Charge-transfer limit of the Bethe–Salpeter equation

1. Premises

I want the lowest energy Ω that moves an electron from a donor D to an acceptor A a large distance R away, as given by the Bethe–Salpeter equation (BSE). I treat finite fragments first and then two parallel layers. Until the numerical illustration I use Hartree atomic units, in which ħ, the electron mass and e²/4πε₀ equal 1.

(P1) The temperature is zero and the Hamiltonian is real and independent of spin. The ground state is a closed shell with a gap, and both fragments are neutral.

(P2) The Green's function G has quasiparticle form, with unit weights, real energies E_p and real orthonormal orbitals φ_p. The occupation f_p is 1 for the occupied orbitals i, j and 0 for the empty orbitals a, b.

(P3) The self-energy is Σ = iGW. In its response to a perturbation I hold the screened interaction W fixed and take it as instantaneous. Both W and the interaction v of the Hartree term are symmetric in r and r′ and bounded in magnitude by a constant times 1/|r − r′|. Between the fragments W = 1/(ε|r − r′|), where ε is the dielectric constant of a uniform, isotropic medium that does the screening.

(P4) Each orbital belongs to one fragment. For finite fragments I keep finitely many orbitals, each bounded in magnitude by C exp(−λr), with r the distance from the centre of its fragment.

(P5) The poles of G are removal and addition energies. The highest occupied orbital h of the donor therefore has E_h = −IP(D), and the lowest empty orbital l of the acceptor has E_l = −EA(A). This ionization potential and this electron affinity are those of the fragments inside the medium, measured from a common zero. A neutral partner has no monopole, so its potential has no 1/R term. I leave out its higher multipoles and its polarization and take the levels as independent of R. For finite fragments, E_l − E_h is separated from all other transition energies.

2. The BSE as an eigenvalue problem

I apply a weak external potential U. Dyson's equation reads G⁻¹ = G₀⁻¹ − U − V_H − Σ, with G₀ the noninteracting Green's function and V_H the Hartree potential. Varying GG⁻¹ = 1 gives

δG = G δF G,   δF = U + δV_H + δΣ.   (1)

Since δV_H and δΣ are linear in δG, this is a closed equation for the response δG/δU, namely the BSE.

The density matrix of one spin is γ(r,r′;t) = −iG(r,t;r′,t⁺). By (P3), δΣ = iW δG becomes −W(r,r′) δγ(r,r′). The potential δF is thus instantaneous, and I can take (1) at equal times. At frequency ω this calls for the integral of −iG_p(ω′ + ω)G_q(ω′)/2π over ω′. Occupied poles lie above the real axis and empty poles below it, so closing the contour gives (f_q − f_p)/(ω − E_p + E_q). Hence

(ω − E_p + E_q) δγ_pq = (f_q − f_p) δF_pq.   (2)

An excitation is a solution with U = 0 at ω = Ω. In a singlet the two spins oscillate in phase and the density change is twice that of one spin. In a triplet they oscillate in opposition and the density change cancels. With κ = 2 for the singlet and κ = 0 for the triplet,

δF(r,r′) = κ δ(r − r′) ∫ v(r,r″) δγ(r″,r″) d³r″ − W(r,r′) δγ(r,r′).   (3)

The right side of (2) vanishes for two occupied or two empty orbitals, so I expand in particle–hole pairs:

δγ(r,r′) = Σ_jb [X_jb φ_b(r)φ_j(r′) + Y_jb φ_j(r)φ_b(r′)].

For either interaction K I define

(pq|K|mn) = ∫∫ φ_p(r)φ_q(r) K(r,r′) φ_m(r′)φ_n(r′) d³r d³r′.

Inserting the expansion in (3), and taking (2) once with (p,q) = (a,i) and once with (p,q) = (i,a), I get

MX + BY = ΩX,   BX + MY = −ΩY,   (4)

M(ia,jb) = (E_a − E_i) δ_ij δ_ab + κ(ai|v|bj) − (ab|W|ij),

B(ia,jb) = κ(ai|v|bj) − (aj|W|bi).   (5)

M is the resonant block and B the coupling block. The term with κ is the electron–hole exchange, and (ab|W|ij) is the direct attraction.

3. What vanishes with the overlap

I call a product φ_aφ_i mixed when its two orbitals lie on different fragments, and I measure it by s = ∫|φ_aφ_i| d³r. Let r_D and r_A be the distances from the two centres. In the coordinates ξ = (r_D + r_A)/R and ζ = (r_D − r_A)/R the volume element, integrated over the azimuth, is (πR³/4)(ξ² − ζ²) dξ dζ. Integrating ζ from −1 to 1 and using (P4),

s ≤ C² (πR³/4) ∫₁^∞ (2ξ² − 2/3) exp(−λRξ) dξ
  = C² (π/λ³)(1 + λR + λ²R²/3) exp(−λR).   (6)

An integral (pq|K|mn) that contains a mixed product is at most s times the largest potential produced by the other product. That potential is finite, because the orbitals are bounded and decay and the Coulomb singularity is integrable. Every such integral therefore vanishes exponentially with R.

Now I take a row of (5) that describes a forward transfer, with i on D and a on A, and go through its terms.

The exchange term contains the mixed product φ_aφ_i whatever j and b are. It vanishes in both M and B.

The direct term (ab|W|ij) is free of mixed products when b is on A and j is on D. Thus M connects a forward transfer to forward transfers and decouples it from excitations within one fragment.

The term (aj|W|bi) in B is free of mixed products when j is on A and b is on D, which is a reverse transfer. The coupling among forward transfers vanishes with the overlap, while the coupling to reverse transfers survives and needs its own estimate.

None of the surviving terms contains κ, so singlet and triplet merge. Their diagonal elements of M for the transfer h → l differ by

M_S(hl,hl) − M_T(hl,hl) = 2(lh|v|lh),   (7)

which goes to zero with the bound (6).

4. Finite fragments: the 1/R term

I put the centres at the centroids of φ_h² and φ_l² and write the vector from hole to electron as Rn + d. Here n is the unit vector from D to A, and d is the electron's offset from its centre minus the hole's offset from its own. By (P4) the region |d| > R/2 has exponentially small weight, and in the rest I expand

1/|Rn + d| = 1/R − (n·d)/R² + [3(n·d)² − d²]/(2R³) + …   (8)

By orthonormality the first term contributes δ_ab δ_ij/(εR) to the direct integral. It needs no overlap between the fragments, since φ_l² and φ_h² each integrate to 1. In the diagonal element for h → l the second term averages to zero by my choice of centres, so

M(hl,hl) = IP(D) − EA(A) − 1/(εR) + O(R⁻³).

The off-diagonal elements among forward transfers start at R⁻². The level is isolated by (P5), so they enter in second order, at R⁻⁴.

In the surviving coupling (aj|W|bi), each of the products φ_aφ_j and φ_bφ_i integrates to zero by orthogonality. A term of (8) must then contain both offsets to contribute, and the first that does is of order R⁻³. Let β be this matrix element, and let M₁ and M₂ be the diagonal elements of the forward and the reverse transfer. Their sum is positive at large R because of the gap. Equation (4) for the forward X and the reverse Y gives

(M₁ − Ω)(M₂ + Ω) = β²,

Ω = (M₁ − M₂)/2 + √[(M₁ + M₂)²/4 − β²] = M₁ − β²/(M₁ + M₂) + O(β⁴).

The second-order shifts from several reverse transfers add, and each is of order R⁻⁶. Collecting the terms, I have for both spin states

Ω = IP(D) − EA(A) − 1/(εR) + O(R⁻³).   (9)

5. Time-dependent Hartree

Time-dependent Hartree theory sets δΣ = 0 in (1), which removes both W terms from (5). All that remains of the kernel in a forward row is κ(ai|v|bj), and this vanishes with the overlap. Up to exponentially small terms,

Ω_TDH = E_l − E_h.   (10)

With the quasiparticle levels this is IP(D) − EA(A). With Hartree levels it is the difference of those levels, which has no 1/R term either, because the fragments are neutral. The Hartree potential responds to the diagonal δγ(r,r), which for a transfer is the vanishing product φ_l(r)φ_h(r). The attraction in (9) comes from δΣ, which responds to δγ(r,r′) with r on A and r′ on D.

6. Two parallel layers

For infinite layers R is not large compared with the lateral size, so I cannot use (8) and must solve for the relative motion. I take two sheets of zero thickness and zero mutual overlap. I keep one valence band on D, with energy −IP(D) − k²/(2m_h), and one conduction band on A, with energy −EA(A) + k²/(2m_e). Each k is measured from its band edge, and the orbitals are plane-wave envelopes, which are unitary combinations of real ones.

These bands allow no reverse transfer, so B = 0, the exchange is zero, and singlet and triplet coincide. A pair with the same k in both bands has the energy IP(D) − EA(A) + k²/(2μ), where 1/μ = 1/m_e + 1/m_h. The direct term between k and k′ is 2π exp(−qR)/(εq) divided by the area, with q = |k − k′|. This is the two-dimensional Fourier transform of 1/(ε√(ρ² + R²)), where ρ is the lateral electron–hole distance. For ψ(ρ) = Σ_k X_k exp(ik·ρ), equation (4) becomes

[−∇²/(2μ) − 1/(ε√(ρ² + R²))] ψ = −E_b ψ,   Ω = IP(D) − EA(A) − E_b.   (11)

I set ρ = Rx and measure energies in units of 1/(εR). The operator is then

H = −(g/2)∇² − 1/√(1 + x²),   g = a*/R,   a* = ε/μ.   (12)

Its lowest eigenvalue η gives the binding energy E_b = −η/(εR). The kinetic energy is positive and the potential is at least −1, so η > −1 and E_b < 1/(εR).

For an upper bound on η, convexity in x² gives −1/√(1 + x²) ≤ −1 + x²/2. The oscillator with this potential has the ground state exp(−x²/(2√g)) and the energy −1 + √g. By the variational principle, η ≤ −1 + √g.

For a lower bound I take the positive function χ = exp(−t/√g), with t = √(1 + x²), and define E_loc = Hχ/χ. The ground state ψ₀ is positive too, and η∫ψ₀χ d²x = ∫ψ₀E_loc χ d²x, so η is at least the infimum of E_loc. With u = 1/t I have |∇t|² = 1 − u² and ∇²t = u + u³, which give

E_loc = −1 + (1 − u)²/2 + (√g/2)(u + u³).

Putting w = 1 − u, which lies between 0 and 1, and completing the square,

E_loc = −1 + √g − 2g + (w − 2√g)²/2 + (√g/2) w²(3 − w).

The last two terms are not negative. Therefore

−1 + √g − 2g ≤ η ≤ −1 + √g,   (13)

and, with the energy unit restored,

Ω = IP(D) − EA(A) − 1/(εR) + 1/√(εμR³) − θ/(μR²),   0 ≤ θ ≤ 2.   (14)

The leading term is that of (9). The first correction is now the zero-point energy of the lateral motion, smaller by the factor √(a*/R), so the limit for layers requires R ≫ a*. In time-dependent Hartree theory the attraction is absent from (11), and the spectrum is a continuum that starts at IP(D) − EA(A) for every R.

7. Illustration: a model of the MoS₂/WSe₂ interlayer exciton

I assume that WSe₂ is the donor, with IP = 5.5 eV, and that MoS₂ is the acceptor, with EA = 4.0 eV. I also assume ε = 5, m_e = 0.5 and m_h = 0.5, the masses in units of the free-electron mass. The results belong to this model, with its spin-independent Hamiltonian and zero overlap.

The compiled c lattice constants of the bulk 2H crystals are 12.294 Å for MoS₂ and 12.96 Å for WSe₂ (listed in arXiv:1605.07067). A 2H cell holds two layers, and I assume that the sheets lie at the mean of the two spacings c/2, which is R₀ = 6.31 Å. The length a* is 10.6 Å.

I find η by the Rayleigh–Ritz method with twelve Gaussians exp(−α_j x²), where α_j = 2^(j − 7)/√g and j = 0, …, 11. With p = α_j + α_k and a common factor π removed, the overlap and Hamiltonian matrices are

S_jk = 1/p,   H_jk = 2g α_j α_k/p² − √(π/p) exp(p) erfc(√p).

A second set of fourteen Gaussians reproduces η at R₀ within one part in a thousand. At R₀ and at two larger separations I obtain:

R (Å) | g | 1/(εR) (meV) | E_b (meV) | −η | Ω (eV)
6.31 | 1.68 | 456 | 162 | 0.354 | 1.338
63.1 | 0.168 | 45.6 | 31.3 | 0.687 | 1.469
631 | 0.0168 | 4.56 | 4.02 | 0.882 | 1.496

The ratio −η of the binding energy to 1/(εR) rises towards 1 as the layers separate. In the last row it lies between the limits 0.871 and 0.904 set by (13).

At R₀ the parameter g exceeds 1, and 1/(εR) is 2.8 times the binding energy. The leading-order formula gives 1.04 eV there, which is a lower bound on Ω. Time-dependent Hartree theory with the same levels gives the unbound threshold, 1.50 eV. The BSE of the model puts the interlayer exciton, singlet and triplet alike, between the two at 1.34 eV.

The gap between the BSE energy and the leading-order formula closes as the layers separate, and both rise towards the flat threshold of time-dependent Hartree theory. I plot Ω against R/R₀ with ε = 5, m_e = 0.5, m_h = 0.5 and IP(D) − EA(A) = 1.50 eV held fixed. Adding the zero-point term of (14) to the leading order gives an upper bound, which lies below the threshold only for R > a* and follows the BSE curve closely for R ≫ a*.

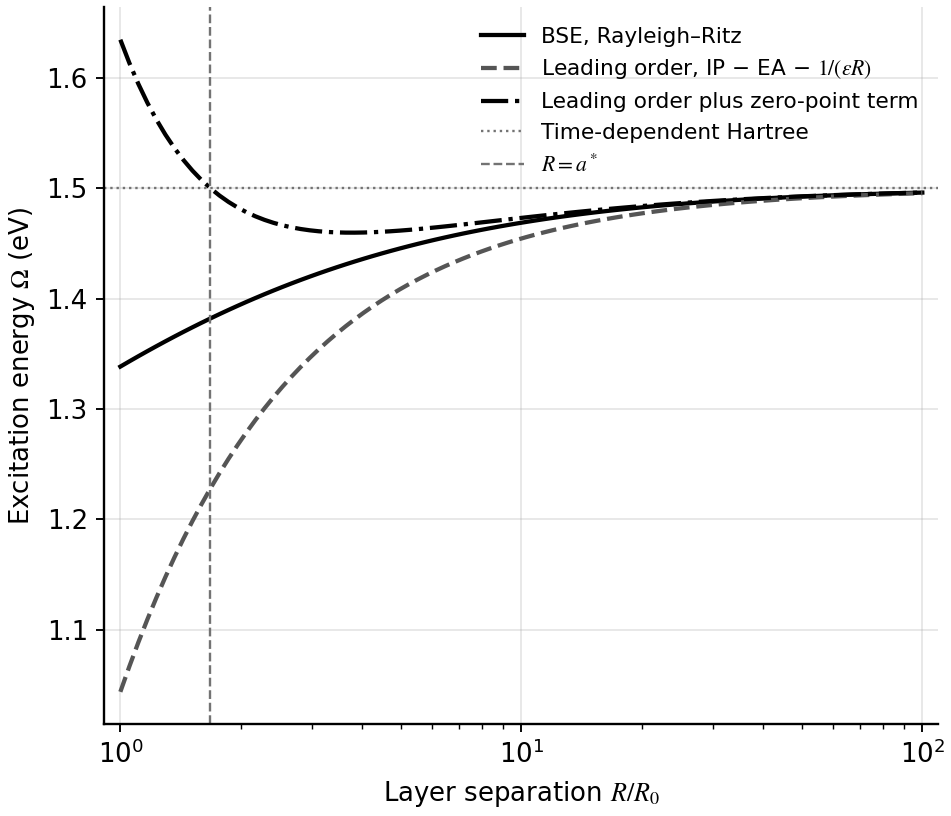

